# Worked problem: parasitic gate capacitance of InGaAs fins from a length series

## Conventions

$C_\mathrm{gg}$ is the small-signal capacitance between the gate and all other terminals, which are held at one common potential. $C_\mathrm{i}$ is the gate-to-channel capacitance per gated area at a given gate voltage, and $W$ is the gated perimeter summed over all fins. The length bias is

$$\Delta L = L_\mathrm{mask}-L_\mathrm{eff},$$

so it is positive when the effective channel is shorter than the mask length.

## Problem

A model transistor has 100 parallel InGaAs fins, each 40 nm high and 20 nm wide. The gate covers the top and both sidewalls over 4 nm of alumina, with an assumed relative permittivity of 8. Each gated face is treated as planar.

Four devices differ in gate length alone. Their readings, constructed for this exercise, are:

| $L_\mathrm{mask}$ (nm) | $C_\mathrm{gg}$ at 1.0 V (fF) | $C_\mathrm{gg}$ at 0.6 V (fF) |
|---:|---:|---:|
| 500 | 57.1 | 42.8 |
| 1000 | 112.5 | 82.9 |
| 1500 | 168.1 | 122.7 |
| 2000 | 223.6 | 162.8 |

Take these premises:

- $C_\mathrm{i}$ is uniform along the channel and the same in all four devices at a given gate voltage.
- The parasitic capacitance $C_\mathrm{par}$ does not depend on gate length.
- $\Delta L$ is the same in all four devices.
- $C_\mathrm{par}$ and $\Delta L$ are the same at both gate voltages.

Find:

1. the intercept of each line at $L_\mathrm{mask}=0$;
2. $\Delta L$ and $C_\mathrm{par}$;
3. the error made by reading the 1.0 V intercept as the parasitic capacitance;
4. the error made by correcting that intercept with the oxide capacitance in place of $C_\mathrm{i}$;
5. the standard uncertainties of $\Delta L$ and $C_\mathrm{par}$, for independent reading errors with an assumed standard deviation $\sigma$ of 0.1 fF.

## Solution

### What the intercept contains

The channel contributes $C_\mathrm{i}WL_\mathrm{eff}$, and the parasitic part adds in parallel:

$$C_\mathrm{gg}=C_\mathrm{i}W(L_\mathrm{mask}-\Delta L)+C_\mathrm{par}.$$

With the slope $k=C_\mathrm{i}W$, this is the line $C_\mathrm{gg}=kL_\mathrm{mask}+b$, where

$$b=C_\mathrm{par}-k\,\Delta L .$$

Reading $b$ as the parasitic capacitance therefore makes the error

$$b-C_\mathrm{par}=-C_\mathrm{i}W\,\Delta L .$$

The slope does not contain $\Delta L$. One line cannot separate the two unknowns: raising $\Delta L$ by $a$ and $C_\mathrm{par}$ by $ka$ leaves both $k$ and $b$ unchanged.

### 1. Fit the two lines

Let $L_j$ be the mask lengths, $y_j$ the readings at one voltage, and bars denote means over the $n=4$ devices. Setting the derivatives of $\sum_j(y_j-b-kL_j)^2$ with respect to $b$ and $k$ to zero gives

$$k=\frac{\sum_j(L_j-\bar L)\,y_j}{S},\qquad b=\bar y-k\bar L,\qquad S=\sum_j(L_j-\bar L)^2 .$$

| Gate voltage | Slope $k$ (fF/nm) | Intercept $b$ (fF) |
|---|---:|---:|
| 1.0 V (line 1) | 0.1110 | 1.55 |
| 0.6 V (line 2) | 0.07996 | 2.85 |

The line with the larger slope has the smaller intercept. Under the premises this means that $\Delta L$ is positive, because $b_1-b_2=-(k_1-k_2)\Delta L$.

### 2. Use the crossing point

At $L_\mathrm{mask}=\Delta L$ the channel term vanishes at both voltages, so the two lines cross at the point $(\Delta L,\,C_\mathrm{par})$. Equating them gives

$$\Delta L=-\frac{b_1-b_2}{k_1-k_2},\qquad C_\mathrm{par}=b_1+k_1\Delta L=\frac{k_1b_2-k_2b_1}{k_1-k_2}.$$

With the fitted values:

- $\Delta L$ = −(1.55 fF − 2.85 fF) / (0.1110 fF/nm − 0.07996 fF/nm) = **41.9 nm**
- $C_\mathrm{par}$ = 1.55 fF + (0.1110 fF/nm)(41.9 nm) = **6.20 fF**

Line 2 gives the same parasitic capacitance: 2.85 fF + (0.07996 fF/nm)(41.9 nm) = 6.20 fF.

How far below the parasitic capacitance does each line's intercept lie? The plot shows the fitted lines for gate voltages of 1.0 V and 0.6 V, extrapolated to mask lengths far below the shortest device's 500 nm. At $L_\mathrm{mask}=0$ both lie below $C_\mathrm{par}$, the steeper line 1 by more, and they reach it together at $L_\mathrm{mask}=\Delta L$.

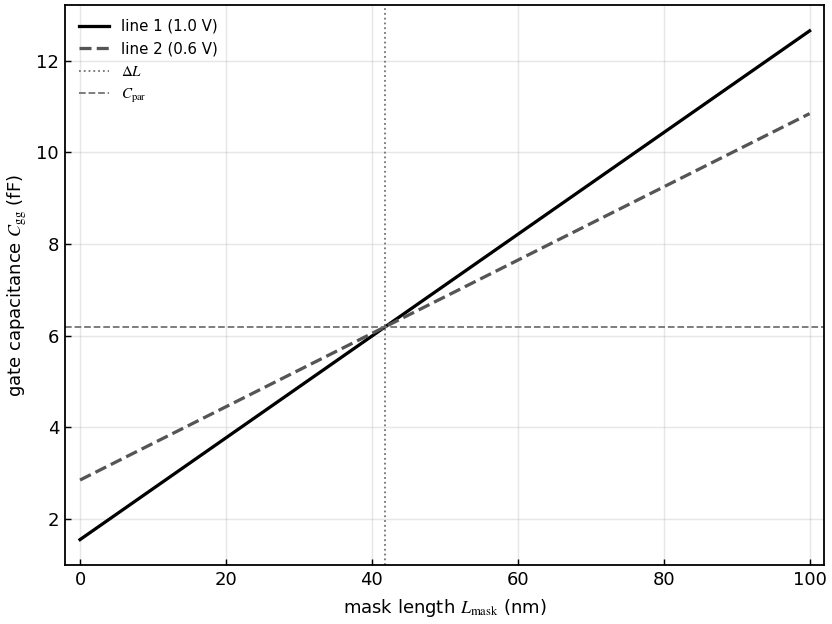

### 3. Length-bias error

At 1.0 V the error is

$-k_1\Delta L$ = −(0.1110 fF/nm)(41.9 nm) = **−4.65 fF**.

The uncorrected intercept is 25 % of the extracted $C_\mathrm{par}$.

If an estimate $\Delta L_\mathrm{est}$ is used for the correction, the remaining error is $-k_1(\Delta L-\Delta L_\mathrm{est})$. Each nanometre by which the estimate is too small lowers the reported parasitic capacitance by 0.111 fF.

### 4. Why the oxide capacitance overcorrects

The gated perimeter is

$W$ = 100 × (2 × 40 nm + 20 nm) = 10000 nm.

Dividing the slope by it gives $C_\mathrm{i}=k_1/W$ = 0.0111 F/m² at 1.0 V. The planar alumina film has

$$C_\mathrm{ox}=\frac{\varepsilon_\mathrm{r}\varepsilon_0}{t_\mathrm{ox}},$$

which is 0.0177 F/m².

These differ because a change $dQ$ of charge per area requires a gate-voltage change $dQ/C_\mathrm{ox}$ across the oxide and $dQ/C_\mathrm{s}$ in the semiconductor, where $C_\mathrm{s}>0$ is the semiconductor capacitance per area. Hence

$$\frac{1}{C_\mathrm{i}}=\frac{1}{C_\mathrm{ox}}+\frac{1}{C_\mathrm{s}},\qquad C_\mathrm{i}<C_\mathrm{ox}.$$

Adding $C_\mathrm{ox}W\Delta L$ to the intercept would give 8.96 fF. This is too high by

$(C_\mathrm{ox}-C_\mathrm{i})W\Delta L$ = **2.77 fF**.

The correction has to use the measured slope at the same gate voltage as the intercept.

### 5. Uncertainty of the crossing point

Let $\epsilon_1$ and $\epsilon_2$ be the errors in the heights of the fitted lines at $L_\mathrm{mask}=\Delta L$. To first order, the crossing point moves by $\delta L$ and $\delta C$, with

$$\delta C=k_1\delta L+\epsilon_1=k_2\delta L+\epsilon_2 .$$

Solving these equations gives

$$\delta L=-\frac{\epsilon_1-\epsilon_2}{k_1-k_2},\qquad
\delta C=\frac{k_1\epsilon_2-k_2\epsilon_1}{k_1-k_2}.$$

The height of a fitted line is $\bar y+k(L_\mathrm{mask}-\bar L)$. The errors of $\bar y$ and $k$ are uncorrelated because $\sum_j(L_j-\bar L)=0$. Their variances are $\sigma^2/n$ and $\sigma^2/S$, so both $\epsilon_1$ and $\epsilon_2$ have the standard deviation $\sigma g$, with

$$g=\sqrt{\frac1n+\frac{(\bar L-\Delta L)^2}{S}} .$$

The two lines use independent readings, so

$$\sigma_{\Delta L}=\frac{\sqrt2\,\sigma g}{k_1-k_2},\qquad
\sigma_{C}=\sigma g\,\frac{\sqrt{k_1^2+k_2^2}}{k_1-k_2}.$$

Here $g$ = 1.19, which gives $\sigma_{\Delta L}$ = **5.4 nm** and $\sigma_C$ = **0.52 fF**. The difference $k_1-k_2$ in the denominators favours two gate voltages with clearly different slopes.

The same equations show how a voltage-dependent parasitic capacitance would shift the result. If $C_\mathrm{par}$ is larger by $\delta$ at 1.0 V than at 0.6 V, then $\epsilon_1=\delta$ and $\epsilon_2=0$. The extracted value then lies below the true 0.6 V value by $k_2\delta/(k_1-k_2)$, which is 2.57 times $\delta$.

## Result

| Quantity | Value |
|---|---:|
| Uncorrected intercept at 1.0 V | 1.55 fF |
| Length bias $\Delta L$ | 41.9 ± 5.4 nm |
| Corrected $C_\mathrm{par}$ | 6.20 ± 0.52 fF |